ARGON DILUTION OF NF₃: THE CONSTANT-q ASSUMPTION

**1. Result under examination**

Symbols:
- x: NF₃ fraction of the gas, 1 − x: argon fraction, N: total gas density, nₑ: electron density.
- L_m, L_A: electron energy loss coefficients for NF₃ and Ar (energy × volume / time).
- k_m: rate coefficient for dissociation of NF₃ by electrons.
- k_A: rate coefficient for production of argon metastables by electrons.
- q: fraction of metastables that dissociate an NF₃ molecule.
- C: electron energy spent per dissociation event.

Premises:
- The plasma is uniform and steady. Electrons are Maxwellian at fixed T_e, so L_m, L_A, k_m and k_A are constants.
- Conversion is small: the feed density stays at xN, and collisions with fragments are left out.
- Electron energy goes into the gas collisions counted in L_m and L_A.

Power per volume is nₑN[xL_m + (1 − x)L_A]. Dissociations per volume and time are nₑN[xk_m + (1 − x)qk_A]. Their ratio is

C = [xL_m + (1 − x)L_A] / [xk_m + (1 − x)qk_A].   (1)

Pure feed costs C_m = L_m/k_m. Subtracting it from (1) gives

C − C_m = (1 − x)(L_A k_m − qk_A L_m) / {k_m[xk_m + (1 − x)qk_A]}.   (2)

For 0 < x < 1 and q > 0, dilution therefore lowers the cost if and only if L_A/(qk_A) < L_m/k_m. With constant q, (1) is a weighted mean of L_m/k_m and L_A/(qk_A), with weights xk_m and (1 − x)qk_A. The mixture cost then lies between the two.

**2. Where constant q enters**

Equation (2) holds at each x with the q that belongs to that x. Constancy of q enters in two later steps:
- one comparison of two costs is made to decide for every dilution;
- the end value L_A/(qk_A) is treated as one fixed number.

Both steps need q to stay the same while the molecules that quench the metastables are being removed.

**3. q from the metastable balance**

A metastable has two fates:
- quenching by NF₃, at rate k_Q xN; a fraction β of these events dissociates the molecule;
- any other loss, at rate ν, taken as independent of x. It dissociates no NF₃ and returns no energy to the electrons.

The probability of being quenched by NF₃ is the time integral of k_Q xN exp[−(k_Q xN + ν)t] from 0 to ∞, which is k_Q xN/(k_Q xN + ν). Hence

q(x) = βx/(x + δ),  δ = ν/(k_Q N).   (3)

Constant q = β is the case δ = 0. The small parameter is δ/x, not δ alone: dilution itself weakens the assumption.

**4. First correction**

Write D₀ = xk_m + (1 − x)βk_A for the denominator of (1) at q = β, and C₀ for the cost at q = β. Let

w = (1 − x)βk_A/D₀

be the share of dissociations that runs through argon when quenching is complete.

Since β − q = βδ/(x + δ), the denominator becomes D₀[1 − wδ/(x + δ)]. The numerator of (1) does not contain q. So

C/C₀ = (x + δ)/[x + (1 − w)δ],

(C − C₀)/C₀ = wδ/[x + (1 − w)δ].   (4)

To first order in δ/x:

ΔC₁ = C₀ w δ/x.   (5)

Reading of (5):
- The sign is positive. Lost metastables have been paid for and dissociate nothing.
- The relative correction is the argon share w times the ratio of other losses to quenching, δ/x = ν/(k_Q xN).
- Dividing (5) by (4), the first correction exceeds the full one by the factor 1 + (1 − w)δ/x.

**5. What becomes of the criterion**

Define the break-even fraction q_c = L_A k_m/(L_m k_A). By (2), dilution to x pays if and only if q(x) > q_c. Insert (3):

βx > q_c(x + δ).

For β > q_c this means

x > x_c = q_c δ/(β − q_c).   (6)

For β ≤ q_c no dilution pays. A paying range x_c < x < 1 exists if and only if x_c < 1, that is

L_A(1 + δ)/(βk_A) < L_m/k_m.   (7)

The constant-q criterion with q = β is thus necessary but not sufficient. Even when (7) holds, it gives a window of dilutions instead of all of them.

The betweenness statement changes too. As x → 0, the product xC tends to L_A/(k_m + βk_A/δ), which is finite and positive. So C grows without bound, while C₀ tends to L_A/(βk_A).

**6. Size for NF₃ in Ar with nearly complete quenching**

Model system; the coefficients are assumed, so the results belong to the model.

Conditions: pressure 400 Pa, gas temperature 1000 K, feed fraction x = 0.2. The ideal gas law gives N = 2.90 × 10¹⁶ cm⁻³.

Assumed parameters at the fixed T_e:
- L_m = 2 × 10⁻⁸ eV cm³/s, k_m = 10⁻⁹ cm³/s
- L_A = 1.5 × 10⁻⁹ eV cm³/s, k_A = 10⁻¹⁰ cm³/s
- k_Q = 10⁻¹⁰ cm³/s, ν = 3 × 10⁴ s⁻¹, β = 0.9

Step by step:
- δ = 0.0104. NF₃ quenches 95.1 % of the metastables.
- Pure feed: C_m = 20.00 eV. Argon end value at q = β: 16.67 eV. The constant-q criterion is met.
- Mixture at constant q: C₀ = 19.12 eV, a gain of 0.88 eV over pure feed.
- Argon share: w = 0.265.
- First correction (5): ΔC₁ = 0.26 eV, or 1.4 % of C₀.
- Full correction (4): 0.25 eV.

Measured against the cost, the correction is 1.4 %. Measured against the gain from dilution, it is 30 %. The second ratio is larger because the gain is a difference between two neighbouring costs.

Same model at other feed fractions, energies in eV per dissociation:

x | C₀ | ΔC₁ | C from (4)
0.5 | 19.72 | 0.03 | 19.76
0.2 | 19.12 | 0.26 | 19.37
0.1 | 18.51 | 0.86 | 19.32
0.04 | 17.72 | 3.14 | 20.62

C₀ falls down the whole table. The corrected cost turns round, and in the last row it lies above C_m: dilution has become a loss.

Break-even: q_c = 0.750, so (6) gives x_c = 0.0518. Numerical minimisation of C between x_c and 1 puts the cheapest mixture at x = 0.13, with C = 19.28 eV.

The corrected cost C lies below the pure-feed cost C_m only between x_c and 1, with a shallow minimum in this window, whereas C₀ keeps falling as argon is added. Both costs are plotted against the feed fraction x, with the pressure held at 400 Pa, the gas temperature at 1000 K and the assumed parameters at the values listed above.

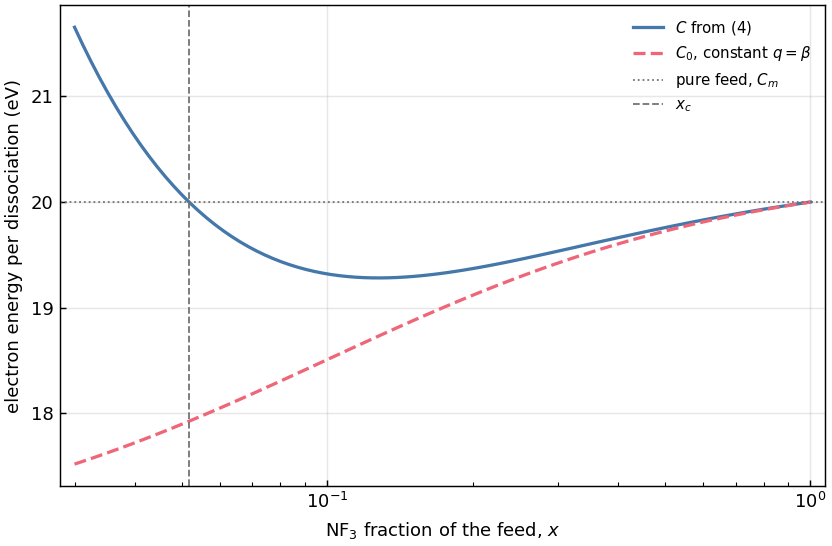

**7. Consequences**

- Test the criterion with q at the intended feed fraction, not with q measured at another one.
- At fixed x, T_e, ν, k_Q and gas temperature, δ ∝ 1/N ∝ 1/pressure. Halving the pressure doubles ΔC₁ and x_c.
- Nearly complete quenching makes δ/x small. The sign of the benefit also depends on the margin β − q_c: by (6), a small margin moves x_c up even when δ is small.